Infinite wall height in the dilation argument

Summary

A particle pushed against a hard wall by a constant force F has energies proportional to F^(2/3), and its kinetic energy is one third of the total. Both statements assume an infinitely high wall. With a finite height V₀, the relation 2⟨T⟩ = ⟨z ∂V/∂z⟩ survives, but the power law and the one-third rule do not. To first order, every level drops by the same energy Fλ, where λ is a length set by the wall. This page derives the shift and evaluates it for an electron held against a model gate oxide and for a neutron above a model mirror.

1. Conventions and the hard-wall result

The particle moves along z with the wall at z = 0. Its mass is m for z > 0. The dilation generator is

D = (zp + pz)/2, with p = −iħ d/dz.

Since iD/ħ = z d/dz + 1/2, the operator exp(i D ln s/ħ) turns ψ(z) into

ψₛ(z) = √s ψ(sz), s > 0.

This map preserves the norm. It also maps the half-line z > 0 onto itself, so a function that vanishes at z = 0 still does so after scaling.

Take V = Fz for z > 0 and an infinite wall at z = 0. For a normalised bound state, let T and W be the expectation values of the kinetic energy and of Fz. The scaled state has energy

E(s) = s²T + W/s.

An energy eigenstate makes the energy stationary among normalised functions of finite energy that obey the boundary condition. Hence dE/ds = 0 at s = 1, which gives

2T = W, and therefore E = 3T.

The spectrum follows from the same scaling. Define

l = (ħ²/(2mF))^(1/3), ε₀ = Fl, x = z/l, ε = E/ε₀.

The Schrödinger equation becomes φ″ = (x − ε)φ with φ(0) = 0. No parameter is left. The decaying solution is Ai(x − ε), so Eₙ = aₙε₀, where −aₙ is the nth zero of the Airy function Ai. Because ε₀ = (ħ²F²/(2m))^(1/3), each level is proportional to F^(2/3) (ħ²/m)^(1/3). This is the case k = 1 of the general law g^(2/(k+2)) (ħ²/m)^(k/(k+2)) for V = g r^k.

2. Where the infinite height enters

Replace the hard wall by a step:

V = Fz for z > 0, V = V₀ for z < 0.

The mass for z < 0 may differ; call it m_b and let μ = m_b/m. At z = 0, ψ and (1/mass) dψ/dz are continuous. The states considered are bound, with E < V₀.

Let P be the probability of finding the particle at z < 0. From here on, T includes the kinetic energy on both sides,

T = ∫ ħ²/(2 mass(z)) |dψ/dz|² dz,

and W = ⟨Fz⟩ is taken over z > 0. Under dilation, each side of the wall is mapped onto itself. The mass depends only on the side, so T still becomes s²T, and W becomes W/s. The probability P does not change. Thus

E(s) = s²T + W/s + V₀P.

The last term is constant in s and drops out of the stationarity condition. The consequences are

2T = W,
E = 3T + V₀P.

So the virial relation holds at any step height that binds the state. The infinite height enters one line later, when the total energy is written as T + W alone.

It enters the spectrum in the same way. In units of ε₀ the step has height v = V₀/ε₀, and this number changes with F. The scaled equation now contains v and μ, so a change of F no longer just rescales the levels.

The Hellmann–Feynman theorem makes this quantitative. At fixed V₀ and fixed masses, F ∂E/∂F = W. Combining this with W = 2T and E = 3T + V₀P gives the local exponent

∂ln E/∂ln F = (2/3)(1 − V₀P/E).

The exponent lies below 2/3 whenever P > 0, because E = 3T + V₀P is then positive.

3. The first correction

For x > 0 the solution is still proportional to Ai(x − ε). For x < 0 it is proportional to exp(qx), with q = √(μ(v − ε)). The matching conditions give

Ai′(−ε)/Ai(−ε) = q/μ = √((v − ε)/μ).

Define b = √(μ/v). The condition can then be written without a large quantity:

b Ai′(−ε) = √(1 − εb²/μ) Ai(−ε).

At b = 0 this is the hard-wall condition Ai(−ε) = 0. The zeros of Ai are simple, so by the implicit function theorem each level is a smooth function of b near b = 0, at fixed μ.

Set ε = aₙ − δ. The Airy equation Ai″(x) = x Ai(x) fixes the derivatives at the zero: Ai″(−aₙ) = 0 and Ai‴(−aₙ) = −aₙ Ai′(−aₙ). After division by Ai′(−aₙ), the matching condition reads, through third order,

b(1 − aₙδ²/2) = (1 − aₙb²/(2μ))(δ − aₙδ³/6).

The first order gives δ = b. Inserting δ = b + cb³ and comparing the cubic terms gives c = aₙ(1/(2μ) − 1/3). Therefore

εₙ = aₙ − b − aₙ(1/(2μ) − 1/3)b³ + O(b⁴).

In ordinary units the first correction is

Eₙ = aₙε₀ − Fλ, with λ = bl = (ħ/m)√(m_b/(2V₀)).

The length λ has a direct meaning. To first order the wall imposes ψ(0) = λψ′(0⁺). A straight line continued from z > 0 with this value and slope vanishes at z = −λ. The particle therefore behaves as if a hard wall stood a distance λ further back, and every level falls by the force times that distance.

4. What the shift does to the energy balance

The shift is shared among the three parts of the energy. Applying Hellmann–Feynman to V₀ gives P = ∂E/∂V₀. Since λ is proportional to V₀^(−1/2), to first order

V₀P = Fλ/2.

Applying it to F gives W, and the virial relation then gives T:

W = (2/3)aₙε₀ − Fλ,
T = (1/3)aₙε₀ − Fλ/2.

The corrections add up to −Fλ − Fλ/2 + Fλ/2 = −Fλ, as they must. The local exponent becomes

∂ln E/∂ln F = 2/3 − b/(3aₙ) + O(b²).

Level spacings respond differently. The term −b is the same for all levels and cancels in a difference. The cubic term is proportional to aₙ, so through order b³ every spacing is multiplied by the common factor

1 − (1/(2μ) − 1/3)b³.

A measurement of spacings is thus blind to the first correction, while an energy measured from the bottom of the ramp, V(0⁺) = 0, contains it in full.

5. Size for an electron at a model gate oxide

Take an electron pushed against an oxide by a uniform field of 0.05 V/nm, so that F is the elementary charge times this field. The model parameters are assumed: a mass of 0.9 electron masses in the semiconductor, 0.5 electron masses in the oxide, and a flat barrier of 3 eV. The results belong to this model.

Scales:
• length l = 0.946 nm
• energy ε₀ = 47.3 meV
• expansion parameter b = 0.0936

Lowest level:
• hard wall, a₁ε₀: 110.6 meV
• first-order drop Fλ, with λ = 0.0885 nm: 4.43 meV
• drop from the full matching condition: 4.48 meV
• first-order drop relative to the hard-wall energy: 4.00 %

The energy balance, evaluated with the full wave function of the step model, is:
• T = 34.61 meV
• W = 69.22 meV
• V₀P = 2.288 meV
• E = 106.1 meV

Here W is twice T, but E exceeds 3T by V₀P. The probability in the oxide is P = 7.63 × 10⁻⁴. It is multiplied by the full barrier height, which is why a small P can still matter in the energy.

The local exponent is 0.6523 from the full wave function and 0.6533 from the first-order formula. The hard-wall value is 0.6667. The spacing factor of section 4 differs from one by 0.0465 %, which is less than the relative drop of the lowest level.

The local exponent of the full step model lies below the first-order formula, and both lie below the hard-wall value 2/3. They are plotted for the lowest level against the field, with the barrier fixed at 3 eV and the masses at 0.9 electron masses in the semiconductor and 0.5 in the oxide. As the field grows, both curves move further from 2/3 and the gap between them widens.

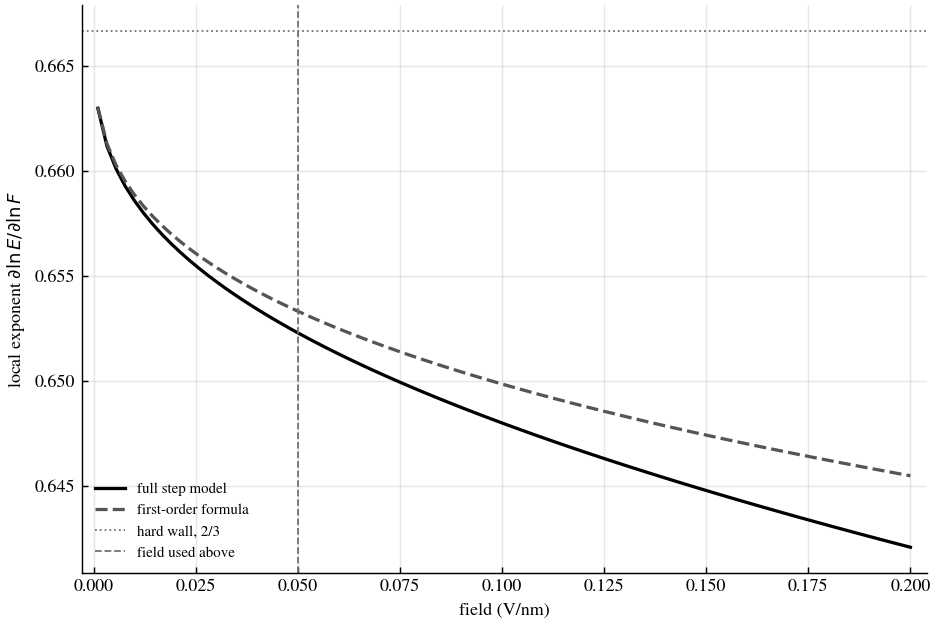

6. Size for a neutron above a model mirror

Now F = m_n g, with the neutron mass m_n and g = 9.81 m/s². The mirror is modelled as a flat step of assumed height 100 neV, with the same mass on both sides, so μ = 1.

Scales:
• length l = 5.87 µm
• energy ε₀ = 0.602 peV
• expansion parameter b = 0.00245

Lowest level:
• hard wall, a₁ε₀: 1.407 peV
• first-order drop Fλ, with λ = 14.4 nm: 0.00148 peV
• drop from the full matching condition: 0.00148 peV
• first-order drop relative to the hard-wall energy: 0.105 %

The relative drop is smaller than for the electron. The reason is the ratio b = λ/l: the distance by which the wall seems to recede is a smaller fraction of the length over which the state extends.

7. Exercise: change the force

Question. The force is made eight times larger, with V₀ and both masses fixed. By what factors do the first-order drop and its ratio to the hard-wall energy change?

Answer. The length λ does not contain F, so the drop Fλ grows by a factor of 8. The hard-wall energy grows by 8^(2/3) = 4. The ratio therefore doubles. Equivalently, l shrinks by a factor of 2 while λ stays fixed, so b doubles.

8. Premises used

The force is constant for z > 0, the potential is flat for z < 0, the step is sharp, and the state is bound with E < V₀. The virial relation and E = 3T + V₀P need no further condition. The formulas for the shift, the energy shares and the spacing factor are expansions in b at fixed μ and fixed n.